# Fractional-occupation derivatives of the PT2 and RPA energies as self-energies

## Problem

An electron is added to the empty 2p spin orbital $f$ of a fluorine atom. The orbital has occupation $n$, so that $N=9+n$. All orbitals and orbital energies are held fixed.

(a) Show by sums over states that the $n$-derivatives of the second-order (PT2) and direct random-phase-approximation (RPA) correlation energies are self-energies.

(b) Derive the same result from imaginary-time propagators.

(c) Deduce $dE/dN$ and the gap, and evaluate them for a model of the atom.

(d) State what each route assumes.

## Definitions and statement of the result

Hartree atomic units are used. A finite set of real spin orbitals obeys $(\hat h+\hat v_s)\phi_p=\epsilon_p\phi_p$, where $\hat h$ is the one-electron Hamiltonian and $\hat v_s$ a reference potential. The occupations are $n_p$, with $\bar n_p=1-n_p$ and $n_f=n$. Orbitals below $\epsilon_f$ are full, orbitals above it are empty, and no other orbital has the energy $\epsilon_f$. For fluorine this requires a reference that splits the empty 2p spin orbital from the five filled ones.

The Coulomb integrals $(pq|rs)$ between the pair densities $\phi_p\phi_q$ and $\phi_r\phi_s$ form a positive semidefinite matrix. They can therefore be written $(pq|rs)=L_{pq}^TL_{rs}$ with real column vectors $L_{pq}=L_{qp}$. The antisymmetrised integrals are $V_{pqrs}=(pr|qs)-(ps|qr)$.

**PT2.** With a weight $n_p$ for each hole and $\bar n_r$ for each particle,

$$E^{(2)}=-\frac14\sum_{pqrs}\frac{n_pn_q\bar n_r\bar n_s\,V_{pqrs}^2}{\epsilon_r+\epsilon_s-\epsilon_p-\epsilon_q}.\tag{1}$$

Here and below, terms whose numerator vanishes for every $n$ are omitted. The remaining denominators in (1) are positive: holes lie at or below $\epsilon_f$, particles lie at or above it, and $V_{ffrs}=0$.

**RPA.** A transition $t=(p,q)$, with $\epsilon_p\le\epsilon_f\le\epsilon_q$, has the weight $g_t=n_p\bar n_q$ and the energy $\Delta_t=\epsilon_q-\epsilon_p+\eta$. The shift $\eta>0$ gives a positive energy to the transition $(f,f)$, whose weight is $n\bar n$. With $\Pi(\omega)$ standing for $-v^{1/2}\chi_0(i\omega)v^{1/2}$, where $v$ is the Coulomb interaction and $\chi_0$ the independent-particle response,

$$\Pi(\omega)=\sum_t\frac{2g_t\Delta_t}{\omega^2+\Delta_t^2}L_tL_t^T,\qquad E^{\rm RPA}=\frac1{4\pi}\int_{-\infty}^{\infty}\mathrm{Tr}\,[\ln(1+\Pi)-\Pi]\,d\omega .\tag{2}$$

Let $S_t=\sqrt{g_t\Delta_t}$, let $B$ be the matrix with columns $S_tL_t$, and let $\Delta$ be the diagonal matrix of the $\Delta_t$. Then $\Pi=2B(\omega^2+\Delta^2)^{-1}B^T$. The RPA modes are the orthonormal eigenvectors of a positive definite matrix:

$$M=\Delta^2+2B^TB,\qquad Mu^m=\Omega_m^2u^m .\tag{3}$$

The Woodbury identity gives $U\equiv(1+\Pi)^{-1}-1=-2B(\omega^2+M)^{-1}B^T$. The correlation part of the screened interaction is therefore

$$W^c_{pq}(\omega)\equiv L_{pq}^TUL_{pq}=-\sum_m\frac{2\Omega_m(w^m_{pq})^2}{\omega^2+\Omega_m^2},\qquad w^m_{pq}=\frac{L_{pq}^TBu^m}{\sqrt{\Omega_m}} .\tag{4}$$

**Self-energies.** The diagonal second-order and $GW$ correlation self-energies are

$$\Sigma^{(2)}_{ff}(z)=\frac12\sum_{qrs}V_{fqrs}^2\,\frac{n_q\bar n_r\bar n_s+\bar n_qn_rn_s}{z+\epsilon_q-\epsilon_r-\epsilon_s},\tag{5}$$

$$\Sigma^{GW}_{ff}(z)=\sum_{m,q}(w^m_{fq})^2\left[\frac{n_q}{z-\epsilon_q+\Omega_m}+\frac{\bar n_q}{z-\epsilon_q-\Omega_m}\right].\tag{6}$$

Equation (6) refers to integer $N$, with the modes built at $\eta=0$ from the transitions of nonzero weight.

**To be shown.** With one-sided derivatives at $n=0$ and $n=1$,

$$\boxed{\;\frac{\partial E^{(2)}}{\partial n}=\Sigma^{(2)}_{ff}(\epsilon_f)\quad(0\le n\le1),\qquad \lim_{\eta\to0}\frac{\partial E^{\rm RPA}}{\partial n}=\Sigma^{GW}_{ff}(\epsilon_f)\quad(n=0,1).\;}\tag{7}$$

## (a) First derivation: sums over states and normal modes

**Step 1. PT2 by the product rule.** The occupation enters (1) through four factors, with $\partial n_p/\partial n=\delta_{pf}$ and $\partial\bar n_r/\partial n=-\delta_{rf}$. Since $V_{pqrs}^2$ is unchanged by $p\leftrightarrow q$ and by $r\leftrightarrow s$, the two hole factors contribute equally, and so do the two particle factors:

$$\frac{\partial E^{(2)}}{\partial n}=-\frac12\sum_{qrs}\frac{n_q\bar n_r\bar n_sV_{fqrs}^2}{\epsilon_r+\epsilon_s-\epsilon_f-\epsilon_q}+\frac12\sum_{pqs}\frac{n_pn_q\bar n_sV_{pqfs}^2}{\epsilon_f+\epsilon_s-\epsilon_p-\epsilon_q}.$$

In the first sum, absorb the minus sign into the denominator. In the second, rename $(p,q,s)$ as $(r,s,q)$ and use $V_{rsfq}=V_{fqrs}$. Both sums then have the denominator $\epsilon_f+\epsilon_q-\epsilon_r-\epsilon_s$, and together they are (5) at $z=\epsilon_f$. This proves the first half of (7).

**Step 2. The RPA energy as a sum over modes.** Sylvester's determinant identity gives

$$\det(1+\Pi)=\frac{\det(\omega^2+M)}{\det(\omega^2+\Delta^2)} .$$

For positive $a$ and $b$,

$$\int_{-\infty}^\infty\ln\frac{\omega^2+a^2}{\omega^2+b^2}\,d\omega=2\pi(a-b),\qquad\int_{-\infty}^\infty\frac{2a\,d\omega}{\omega^2+a^2}=2\pi .$$

Equation (2) therefore becomes

$$E^{\rm RPA}=\frac12\Big[\mathrm{Tr}\sqrt M-\sum_t\big(\Delta_t+g_t|L_t|^2\big)\Big].\tag{8}$$

**Step 3. Derivative with respect to one weight.** Take $0<n<1$, so that every $g_t$ is positive. The weight $g_t$ enters row and column $t$ of $M$ through $S_t$, with $\partial S_t/\partial g_t=\Delta_t/(2S_t)$. By the definition of $w^m_t$ in (4),

$$(u^m)^T\frac{\partial M}{\partial g_t}u^m=\frac{2\Delta_t}{S_t}\,u^m_t\sqrt{\Omega_m}\,w^m_t .$$

The rule $\partial\,\mathrm{Tr}\sqrt M=\tfrac12\mathrm{Tr}(M^{-1/2}\partial M)$ gives

$$\frac{\partial\,\mathrm{Tr}\sqrt M}{\partial g_t}=\sum_m\frac{\Delta_t\,u^m_tw^m_t}{S_t\sqrt{\Omega_m}} .$$

Completeness of the $u^m$ gives $\sum_mu^m_t\sqrt{\Omega_m}\,w^m_t=S_t|L_t|^2$, which writes the subtracted term of (8) as a sum over the same modes. Hence

$$\frac{\partial E^{\rm RPA}}{\partial g_t}=\frac12\sum_m\frac{(\Delta_t-\Omega_m)\,u^m_tw^m_t}{S_t\sqrt{\Omega_m}} .\tag{9}$$

Row $t$ of the eigenvalue equation (3) reads $(\Omega_m^2-\Delta_t^2)u^m_t=2S_t\sqrt{\Omega_m}\,w^m_t$. Divide it by $\Omega_m+\Delta_t$ and insert it in (9):

$$\frac{\partial E^{\rm RPA}}{\partial g_t}=-\sum_m\frac{(w^m_t)^2}{\Omega_m+\Delta_t}.\tag{10}$$

**Step 4. Chain rule.** Since $\partial g_{pq}/\partial n=\delta_{pf}\bar n_q-n_p\delta_{qf}$, filling $f$ opens the transitions out of $f$ and closes those into $f$. Summing (10) over the transitions gives

$$\frac{\partial E^{\rm RPA}}{\partial n}=\sum_{m,q}(w^m_{fq})^2\left[\frac{n_q}{\Omega_m+\epsilon_f-\epsilon_q+\eta}-\frac{\bar n_q}{\Omega_m+\epsilon_q-\epsilon_f+\eta}\right].\tag{11}$$

**Step 5. The end points.** The right side of (10) equals $-L_t^TB\,(M+\Delta_t\sqrt M)^{-1}B^TL_t$. It is continuous in $n$ on the closed interval, because the eigenvalues of $M$ are at least $\eta^2$. Thus (11) also gives the one-sided derivatives at $n=0$ and $n=1$.

At these points each transition of zero weight, including $(f,f)$, has a null column in $B$. It decouples in $M$, and its mode has $w^m=0$. The other transitions keep positive energies as $\eta\to0$, so their $\Omega_m$ stay positive. The limit of (11) is then (6) at $z=\epsilon_f$, which proves the second half of (7).

## (b) Second derivation: cutting a propagator line

**Step 1. The propagator.** Put the zero of energy at $\epsilon_f$. With the unit step function $\theta$, define in imaginary time

$$G_p(\tau)=e^{-\epsilon_p\tau-\eta|\tau|/2}\,\big[n_p\,\theta(-\tau)-\bar n_p\,\theta(\tau)\big].\tag{12}$$

For $p\ne f$, $G_p$ decays because full orbitals have $\epsilon_p<0$ and empty ones have $\epsilon_p>0$. Since $\epsilon_f=0$, $G_f$ decays through the factor $e^{-\eta|\tau|/2}$ alone. Both branches have the same derivative with respect to the occupation:

$$\frac{\partial G_p(\tau)}{\partial n}=\delta_{pf}\,e^{-\eta|\tau|/2}.$$

**Step 2. A general formula.** Let a correlation energy be a functional $\Phi[G]$. Define its self-energy, and the transform of that self-energy, by

$$\delta\Phi=\sum_p\int_{-\infty}^\infty\Sigma_{pp}(\tau)\,\delta G_p(-\tau)\,d\tau,\qquad\Sigma_{pp}(z)=\int_{-\infty}^\infty e^{z\tau}\,\Sigma_{pp}(\tau)\,d\tau .\tag{13}$$

Inserting the derivative of the propagator gives

$$\frac{\partial\Phi}{\partial n}=\int_{-\infty}^\infty\Sigma_{ff}(\tau)\,e^{-\eta|\tau|/2}\,d\tau\;\xrightarrow{\ \eta\to0\ }\;\Sigma_{ff}(z=0).\tag{14}$$

The limit follows by dominated convergence if $\Sigma_{ff}(\tau)$ is bounded by a decaying exponential independent of $\eta$. The point $z=0$ is $z=\epsilon_f$. It remains to write each energy as a functional of $G$, find its self-energy and check the decay.

**Step 3. PT2.** Consider

$$\Phi^{(2)}=-\frac18\sum_{pqrs}V_{pqrs}^2\int_{-\infty}^\infty G_r(\tau)G_s(\tau)G_p(-\tau)G_q(-\tau)\,d\tau .$$

For $\tau>0$ the product of propagators is $n_pn_q\bar n_r\bar n_s\,e^{-(\epsilon_r+\epsilon_s-\epsilon_p-\epsilon_q+2\eta)\tau}$. The range $\tau<0$ contributes the same amount, as the exchange of $(p,q)$ with $(r,s)$ shows. So $\Phi^{(2)}$ is (1) with $2\eta$ added to each denominator. It is a polynomial in $n$ whose coefficients tend to those of (1), so its derivative tends to that of (1).

Relabelling indices, and reversing $\tau$ where needed, turns the variation of any of the four lines into that of $G_p(-\tau)$. The four equal terms give

$$\Sigma^{(2)}_{pp}(\tau)=-\frac12\sum_{qrs}V_{pqrs}^2\,G_r(\tau)G_s(\tau)G_q(-\tau).\tag{15}$$

Set $p=f$ and $\lambda=\epsilon_r+\epsilon_s-\epsilon_q$. At $\eta=0$ each term is $\tfrac12V_{fqrs}^2$ times

$$-n_q\bar n_r\bar n_s\,e^{-\lambda\tau}\quad(\tau>0),\qquad+\bar n_qn_rn_s\,e^{-\lambda\tau}\quad(\tau<0).$$

As $q\ne f$, the occupation factors force $\lambda>0$ in the first case and $\lambda<0$ in the second. Both branches decay, and a positive $\eta$ makes them decay faster. Each branch transforms into its occupation factor divided by $z-\lambda$. The transform of (15) is therefore (5), and (14) gives the first half of (7).

**Step 4. RPA.** The polarisation is a loop of two lines:

$$\Pi(\tau)=-\sum_{pq}L_{pq}L_{pq}^T\,G_q(\tau)G_p(-\tau)=\sum_tg_t\,e^{-\Delta_t|\tau|}L_tL_t^T .$$

The Fourier transform of $e^{-\Delta_t|\tau|}$ is $2\Delta_t/(\omega^2+\Delta_t^2)$, so this is the $\Pi$ of (2), and $E^{\rm RPA}$ is a functional of $G$. Varying the trace and using Parseval's theorem for functions even in $\tau$ gives

$$\delta E^{\rm RPA}=\frac1{4\pi}\int\mathrm{Tr}\,[U(\omega)\,\delta\Pi(\omega)]\,d\omega=\frac12\int\mathrm{Tr}\,[U(\tau)\,\delta\Pi(\tau)]\,d\tau .$$

The two lines of the loop contribute equally, since $W^c_{pq}(\tau)=L_{pq}^TU(\tau)L_{pq}$ is even in $\tau$ and symmetric in $p$ and $q$. This cancels the factor $\tfrac12$, and comparison with (13) gives the $GW$ product

$$\Sigma_{pp}(\tau)=-\sum_qG_q(\tau)\,W^c_{pq}(\tau).\tag{16}$$

**Step 5. Decay and transform.** By (4), $W^c_{fq}(\tau)=-\sum_m(w^m_{fq})^2e^{-\Omega_m|\tau|}$. At integer $n$ the transition $(f,f)$ is absent from $\Pi$, and every contributing $\Omega_m$ is at least the distance between the highest full level and the lowest empty level. Since $|G_q|\le1$, the decay condition of (14) is met. At $\eta=0$ each term of $\Sigma_{ff}(\tau)$ is $(w^m_{fq})^2$ times

$$-\bar n_q\,e^{-(\epsilon_q+\Omega_m)\tau}\quad(\tau>0),\qquad+n_q\,e^{(\Omega_m-\epsilon_q)\tau}\quad(\tau<0).$$

The transforms are $\bar n_q/(z-\epsilon_q-\Omega_m)$ and $n_q/(z-\epsilon_q+\Omega_m)$. They sum to (6), and (14) gives the second half of (7).

## (c) Total energy, gap and the fluorine model

### The slope of the total energy

With $E_c$ either correlation energy, the total energy is

$$E=\sum_pn_ph_{pp}+\frac12\sum_{pq}n_pn_qV_{pqpq}+E_c .$$

The first two terms have the derivative $h_{ff}+\sum_qn_qV_{fqfq}=\langle f|\hat h+\hat v_H+\hat\Sigma_x|f\rangle$, where $\hat v_H$ is the Hartree potential and $\hat\Sigma_x$ the exchange operator. Define $\hat v_{xc}=\hat v_s-\hat v_H$. Then (7) gives

$$\mu\equiv\frac{dE}{dN}=\epsilon_f+\langle f|\hat\Sigma_x-\hat v_{xc}|f\rangle+\Sigma_{ff}(\epsilon_f).\tag{17}$$

The diagonal quasiparticle equation is $z=\epsilon_f+\langle f|\hat\Sigma_x-\hat v_{xc}|f\rangle+\Sigma_{ff}(z)$. Linearised about $\epsilon_f$, it has the solution

$$z=\epsilon_f+Z(\mu-\epsilon_f),\qquad Z=\big[1-\Sigma_{ff}'(\epsilon_f)\big]^{-1}.$$

Thus the RPA slope at integer $N$ is the $G_0W_0$ quasiparticle energy with $Z=1$.

### The gap

At an integer $N$, the right derivative $\mu_+$ is (17) for the lowest empty orbital at $n=0$. The left derivative $\mu_-$ is (17) with the highest full orbital in the role of $f$, at $n=1$. The ionisation energy $I=E(N-1)-E(N)$ and the electron affinity $A=E(N)-E(N+1)$ are minus the integrals of the slope over the two adjacent intervals. If $E$ is linear on both intervals,

$$I=-\mu_-,\qquad A=-\mu_+,\qquad I-A=\mu_+-\mu_- .\tag{18}$$

Without linearity, $\mu_+-\mu_-$ is the gap between the two $Z=1$ quasiparticle energies.

For PT2 the departure from linearity comes from the terms of (1) in which $f$ is both a hole and a particle. With $i$ below and $a$ above $f$,

$$E^{(2)}(n)=\bar nE^{(2)}(0)+nE^{(2)}(1)-n\bar n\,C,\qquad C=\sum_{ia}\frac{V_{fifa}^2}{\epsilon_a-\epsilon_i}.\tag{19}$$

The first two terms of $E$ are linear in $n$, because $V_{ffff}=0$. Hence $\mu_+=E(10)-E(9)-C$.

Now let the orbitals be the Hartree–Fock orbitals of $N=9$. At $N=10$ the Fock matrix acquires the elements $V_{fifa}$ between $i$ and $a$, and none between $f$ and $a$. Rayleigh–Schrödinger theory for that determinant then adds the single-excitation energy $-C$ to (1). With this reference, $-\mu_+$ is the electron affinity through second order, single excitations included.

### The order of limits in the RPA

Let $\eta\to0$ first, at fixed $0<n<1$. Row and column $(f,f)$ of $M$ vanish and give a mode of zero frequency, while the subtracted term in (8) survives:

$$E^{\rm RPA}\to\tilde E-\tfrac12n\bar nJ,\qquad J=(ff|ff).$$

Here $\tilde E$ is (8) without the transition $(f,f)$. By (10), its slope at an end point is $\Sigma^{GW}_{ff}(\epsilon_f)$ without the term $q=f$. That term is $(2n-1)\sum_m(w^m_{ff})^2/\Omega_m=(\tfrac12-n)W^c_{ff}(0)$. Therefore, at $n=0$ and $n=1$,

$$\frac{\partial}{\partial n}\lim_{\eta\to0}E^{\rm RPA}=\Sigma^{GW}_{ff}(\epsilon_f)-\big(\tfrac12-n\big)W_0,\qquad W_0=J+W^c_{ff}(0).\tag{20}$$

The statically screened self-interaction $W_0=L_{ff}^T[1+\Pi(0)]^{-1}L_{ff}$ is positive. The two operations do not commute, and the order written in (7) is part of the result.

### A five-orbital model from N = 9 to 10

Seven electrons are taken as inert and absorbed into $\hat h$. The active spin orbitals have the following assumed energies, taken to be the Hartree–Fock levels at $N=9$.

| Orbital | 1 | 2 | 3 $=f$ | 4 | 5 |
|---|---|---|---|---|---|
| Spin | down | up | down | up | down |
| Occupation | 1 | 1 | $n$ | 0 | 0 |
| $\epsilon_p$ (hartree) | −0.8 | −0.7 | −0.05 | 0.6 | 0.8 |

The vectors $L_{pq}$ have one component and vanish between opposite spins. Their assumed values, in hartree$^{1/2}$, are $L_{pp}$ = 0.9 for every $p$, $L_{13}$ = 0.2, $L_{15}$ = 0.1, $L_{24}$ = 0.3 and $L_{35}$ = 0.3. The results below belong to this model and are not data for the real atom.

With this reference, (17) reduces to $\mu=\epsilon_p+\Sigma_{pp}(\epsilon_p)$, where $p=2$ below $N=9$ and $p=3$ above it. The modes come from the transitions $(1,3)$, $(2,4)$ and $(1,5)$ at $N=9$, and from $(3,5)$, $(2,4)$ and $(1,5)$ at $N=10$. Equations (5) and (6) give the slopes, and (1) and (8) give the energy differences.

| Quantity (eV) | PT2 | RPA |
|---|---|---|
| $\mu_-$ at $N=9$ | -17.79 | -16.91 |
| $\mu_+$ at $N=9$ | -2.96 | -3.70 |
| Gap $\mu_+-\mu_-$ at $N=9$ | 14.83 | 13.21 |
| $\mu_-$ at $N=10$ | 0.13 | 1.47 |
| $E(10)-E(9)$ at fixed orbitals | -1.42 | -1.45 |

The affinity read from the slope, $-\mu_+$, is 2.96 eV in PT2 and 3.70 eV in the RPA. In both cases the slopes at the two ends of the interval differ, so the linearity premise of (18) is not met at fixed orbitals. In PT2, $-\mu_+$ exceeds $E(9)-E(10)$ by $C$ = 1.54 eV, as (19) requires.

The PT2 energy of the model, plotted against $n$ with the orbitals and their energies fixed, sags below its chord by $n\bar nC$, which reaches 0.39 eV at half filling. The lines drawn through its end points with the slopes $\epsilon_f+\Sigma^{(2)}_{ff}(\epsilon_f)$ are its tangents, as (7) and (17) state. Followed to $n=1$, the tangent from $N=9$ ends at -2.96 eV, a distance $C$ below the energy itself at -1.42 eV.

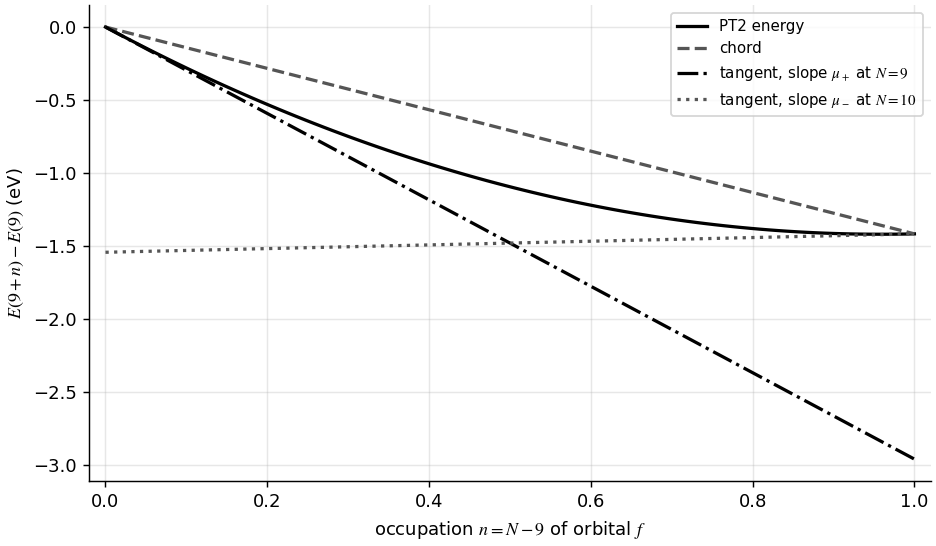

The $GW$ renormalisation factor of orbital 3 at $N=9$ is $Z$ = 0.928. The linearised quasiparticle energy is then -3.53 eV, against the slope of -3.70 eV. Reversing the order of limits lowers that slope by $W_0/2$ = 8.76 eV, to -12.46 eV.

## (d) What each route assumes

**Both routes** rest on these premises:

1. The orbitals and their energies are fixed. If they vary with $n$, the chain rule adds terms that (7) and (17) do not contain.
2. One nondegenerate spin orbital is fractionally occupied, with full levels below it and empty levels above it.
3. The basis is finite and real, and the interaction is positive semidefinite.
4. Fractional occupation enters through the weights $n_pn_q\bar n_r\bar n_s$ and $n_p\bar n_q$, including the terms in which $f$ is both hole and particle.
5. In the RPA, the derivative is taken at integer $N$ before $\eta\to0$.

Identifying the slopes with $-I$ and $-A$ of the same energy function uses the further premise of linearity in (18).

**The first route** takes (5) and (6) as definitions and recognises them in the differentiated sums. For PT2 it needs the permutation symmetry of $V_{pqrs}^2$ and nonzero denominators. For the RPA it needs the mode formula (8) and a positive definite $M$, so that $\sqrt M$ is differentiable and the modes are complete. It reaches integer $N$ by continuity from $0<n<1$, and it uses no propagator.

**The second route** assumes that the whole dependence of $E_c$ on $n$ passes through the propagator (12), and that the functional $\Phi[G]$ is differentiable. It constructs the self-energies (15) and (16) as functional derivatives, without using (8) or differentiating any mode. It needs $\Sigma_{ff}(\tau)$ to decay exponentially, uniformly in $\eta$. Premise 2 secures this for PT2 at every $n$, and for the RPA at integer $N$. Under these conditions (14) holds for any such functional, with PT2 and the RPA as two cases.